# Can a fast enough electron always ionise?

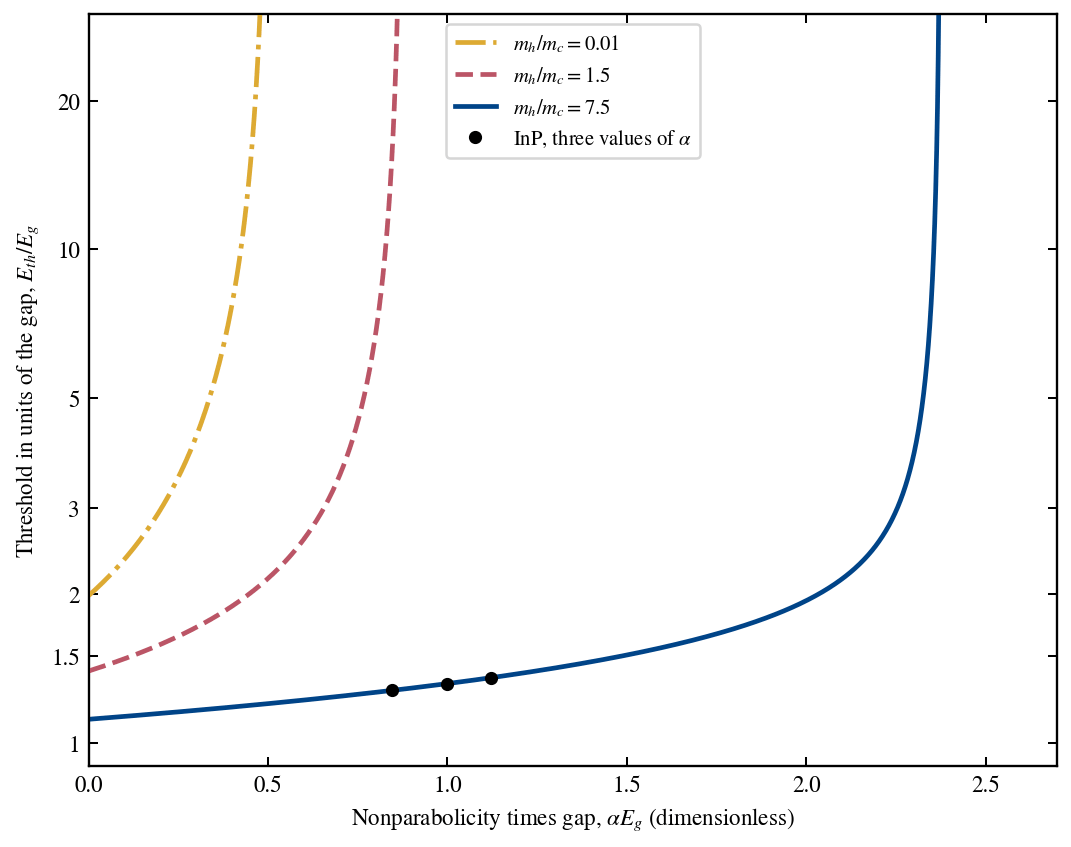

**Jonas:** Heavier holes lower the threshold $E_{th}$; lighter ones just demand a faster electron. Above the middle InP dot, the dashed curve must be somewhere off the top.

**Mira:** It never gets there. Follow it from 5 to 20: the threshold quadruples while $\alpha E_g$ grows by less than 0.1. Exponential growth would be straight on this logarithmic axis. This curve turns vertical before 1.

**Jonas:** Why should extra energy stop helping?

**Mira:** The conduction band here is Kane's, $E(1+\alpha E)=\hbar^2k^2/2m_c$. At high energy it becomes a straight line, $E\approx\hbar vk-1/(2\alpha)$, with $v=1/\sqrt{2m_c\alpha}$. Turning one fast electron into two frees at most $1/(2\alpha)$. Passing momentum to a parabolic hole of mass $m_h$ frees at most $m_hv^2/2$ more. Together they must exceed the gap $E_g$:

$$\alpha E_g<\frac12+\frac{m_h}{4m_c}.$$

**Jonas:** So for the dashed curve, $0.5+1.5/4=0.875$. At 1.0 there is no threshold at all.

**Mira:** And for blue, 2.375. InP's heavy hole keeps the dots well left of that wall.

**Jonas:** In a real crystal too?

**Mira:** The wall belongs to the model: it extends both bands indefinitely and omits phonons and other valleys.